# Frozen-phonon coupling at Γ: one nondegenerate level and one doublet

## Problem

A two-dimensional channel is modelled as a flat honeycomb monolayer with two carbon atoms, A and B, per primitive cell, each of mass $M$ = 12 amu. The model has one orbital per atom, orthonormal orbitals, a site energy fixed at zero, and nearest-neighbour hopping

$$t(d)=t_0\,e^{-\beta(d/d_0-1)} .$$

The assumed parameters are the bond length $d_0$ = 1.4 Å, the hopping $t_0$ = 2.7 eV, the decay constant $\beta$ = 3 and the phonon energy $\hbar\omega$ = 0.2 eV.

The undisplaced bond vectors from A to B are

$$\boldsymbol\delta_1=d_0(0,1),\qquad \boldsymbol\delta_{2,3}=d_0\left(\pm\tfrac{\sqrt3}{2},-\tfrac12\right).$$

In the optical mode at $q=0$, every B atom moves by $+u$ along $y$ and every A atom by $-u$. Levels are computed at $u=\pm u_0$, with $u_0$ = 0.01 Å.

1. Find the diagonal coupling $g_{nn}$ of the upper level at $M_k=(0,\,2\pi/3d_0)$.
2. Find the coupling strength $|g|$ of the doublet at $K=(4\pi/3\sqrt3 d_0,\,0)$.
3. Predict the doublet splitting at $u$ = 0.003 Å and check it by diagonalisation.

## Solution

### From a band slope to a matrix element

Write the displacement of atom $\kappa$, the same in every cell, as

$$\mathbf u_\kappa=\frac{\mathbf e_\kappa}{\sqrt{M_\kappa}}\,Q,\qquad \sum_\kappa|\mathbf e_\kappa|^2=1,$$

with real $\mathbf e_\kappa$. For $N$ cells, the harmonic lattice energy is $N(\dot Q^2+\omega^2Q^2)/2$. The variable $X=\sqrt N\,Q$ is therefore an oscillator coordinate of unit mass, and

$$Q=\frac{1}{\sqrt N}\sqrt{\frac{\hbar}{2\omega}}\,(a+a^\dagger).$$

Insert this into the linear term $Q\,\partial H/\partial Q$ of the electronic Hamiltonian. With the factor $N^{-1/2}$ kept outside, the matrix element is

$$g_{mn}=\sqrt{\frac{\hbar}{2\omega}}\;\langle m|\partial H/\partial Q|n\rangle_{Q=0}.$$

For a nondegenerate level, differentiate $\varepsilon_n=\langle n|H|n\rangle$. The terms from the changing state add up to $\varepsilon_n\,d\langle n|n\rangle/dQ=0$. This is the Hellmann–Feynman theorem, and it gives

$$g_{nn}=\sqrt{\frac{\hbar}{2\omega}}\,\frac{d\varepsilon_n}{dQ}\bigg|_{Q=0}.$$

### Degenerate level

Let the level be separated by a gap from all others. To first order in $Q$, the perturbation is diagonalised within the degenerate subspace; coupling to other levels enters at order $Q^2$. If $\gamma_i$ are the eigenvalues of the matrix $g$ in that subspace, the slopes are

$$\frac{d\varepsilon_i}{dQ}\bigg|_{Q=0}=\sqrt{\frac{2\omega}{\hbar}}\;\gamma_i .$$

A traceless Hermitian $2\times2$ matrix $g$ has eigenvalues $\pm|g|$, where $|g|=\sqrt{g_{11}^2+|g_{12}|^2}$. The doublet then splits by

$$\Delta(Q)=2|g|\,|Q|\sqrt{\frac{2\omega}{\hbar}}+O(Q^2).$$

A change of basis within the doublet alters $g_{11}$ and $g_{12}$ but leaves $|g|$ unchanged. The splitting therefore fixes $|g|$, not the separate elements.

### Normal coordinate

Equal masses give $\mathbf e_B=-\mathbf e_A=(0,1/\sqrt2)$, so $Q=u\sqrt{2M}$. For the given displacement:

- $Q_0$ = 0.04899 Å amu$^{1/2}$
- $\sqrt{\hbar/2\omega}$ = 0.1022 Å amu$^{1/2}$

### Levels of the displaced lattice

The displacement is the same in every cell, so $\mathbf k$ remains a good quantum number. With $x=2u/d_0$, the bond lengths are

$$d_1=d_0(1+x),\qquad d_2=d_3=d_0\sqrt{1-x+x^2}.$$

Write $t_j=t(d_j)$. The Hamiltonian has zero diagonal and the off-diagonal element

$$f(\mathbf k)=-\sum_j t_j\,e^{i\mathbf k\cdot\boldsymbol\delta_j}.$$

The phases contain the undisplaced $\boldsymbol\delta_j$, so the basis convention does not change with $Q$. The levels are $\pm|f|$.

At $M_k$ the phases are $2\pi/3,-\pi/3,-\pi/3$. Near $x=0$ the upper level is $\varepsilon=2t_2-t_1$.

At $K$ the phases are $0,2\pi/3,-2\pi/3$, so $f=t_2-t_1$. This vanishes at $x=0$, where the two levels form a doublet.

| Quantity | $u=+u_0$ | $u=-u_0$ |
|---|---|---|
| Upper level at $M_k$ (eV) | 2.9290 | 2.4661 |
| Splitting at $K$ (eV) | 0.3422 | 0.3521 |

### Part 1: upper level at $M_k$

The central difference cancels the term in $Q^2$:

$$\frac{d\varepsilon}{dQ}\simeq\frac{\varepsilon(Q_0)-\varepsilon(-Q_0)}{2Q_0}.$$

Its value is 4.724 eV Å$^{-1}$ amu$^{-1/2}$. Hence

$g_{nn}$ = (0.1022 Å amu$^{1/2}$) × (4.724 eV Å$^{-1}$ amu$^{-1/2}$) = **0.483 eV**.

The sign belongs to the chosen direction of $\mathbf e_\kappa$: reversing the mode vector reverses $g_{nn}$.

### Part 2: doublet at $K$

Here $H$ is $f$ times the Pauli matrix $\sigma_x$, so the coupling is traceless. The state $(1,1)/\sqrt2$ is an eigenvector at every $Q$, with energy $f$. It is the upper level for small positive $Q$ and the lower level for small negative $Q$.

The central difference must follow this state through the crossing. Since $f(Q_0)=\Delta(Q_0)/2$ and $f(-Q_0)=-\Delta(-Q_0)/2$,

$$|g|\simeq\sqrt{\frac{\hbar}{2\omega}}\;\frac{\Delta(Q_0)+\Delta(-Q_0)}{4Q_0}.$$

The slope is 3.543 eV Å$^{-1}$ amu$^{-1/2}$, and

$|g|$ = (0.1022 Å amu$^{1/2}$) × (3.543 eV Å$^{-1}$ amu$^{-1/2}$) = **0.362 eV**.

**Sorting trap.** If the levels are ordered by energy at each $Q$, the upper one is $|f|$. Its linear terms at $\pm Q_0$ cancel in the central difference. The same data then give −5.18 meV, less than a twentieth of $|g|$ in magnitude.

The two levels at $K$ cross at $u=0$. Their energies $\pm f$ are plotted against $u$, each curve following one eigenvector, with $d_0$ = 1.4 Å, $t_0$ = 2.7 eV and $\beta$ = 3 held fixed. The marked upper levels at $u=\pm u_0$ have nearly the same energy but lie on different curves, which is why their difference misses the slope.

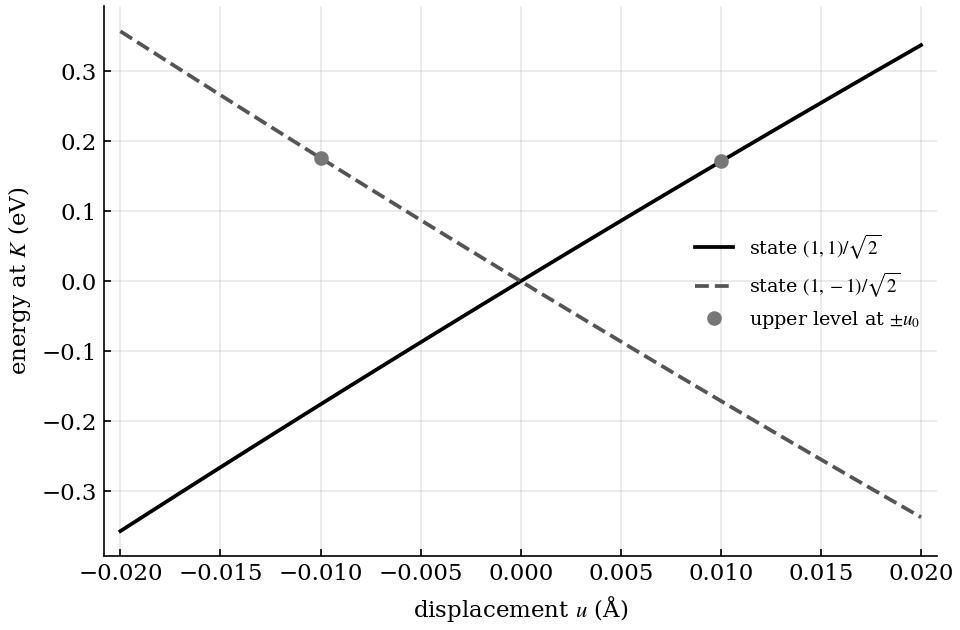

### Analytic check

Expanding the hoppings to first order gives $t_1=t_0(1-\beta x)$ and $t_2=t_0(1+\beta x/2)$. Therefore

$$2t_2-t_1=t_0(1+2\beta x),\qquad t_2-t_1=\tfrac32\,t_0\beta x .$$

With $x=(Q/d_0)\sqrt{2/M}$, the slopes yield

$$g_{nn}=\frac{2\beta t_0}{d_0}\sqrt{\frac{\hbar}{M\omega}},\qquad |g|=\frac{3\beta t_0}{2d_0}\sqrt{\frac{\hbar}{M\omega}} .$$

These evaluate to 0.483 eV and 0.362 eV. Both agree with the finite-difference results to within one part in a thousand.

### Part 3: predicted splitting

For $u$ = 0.003 Å, the normal coordinate is $Q$ = 0.01470 Å amu$^{1/2}$. The linear formula gives

$\Delta$ = 2 × (0.3622 eV) × (0.01470 Å amu$^{1/2}$) / (0.1022 Å amu$^{1/2}$) = **104 meV**.

Diagonalisation at this displacement gives 104 meV, which agrees to within 1 percent.

### Energy reference

Suppose a calculation adds a displacement-dependent constant $c(Q)$ to every level. Each diagonal element then changes by $\sqrt{\hbar/2\omega}\,c'(0)$, whereas the splitting does not change. Part 1 therefore needs a common energy reference at $\pm Q_0$; here the fixed site energy supplies it. Part 2 needs only energy differences at each displacement.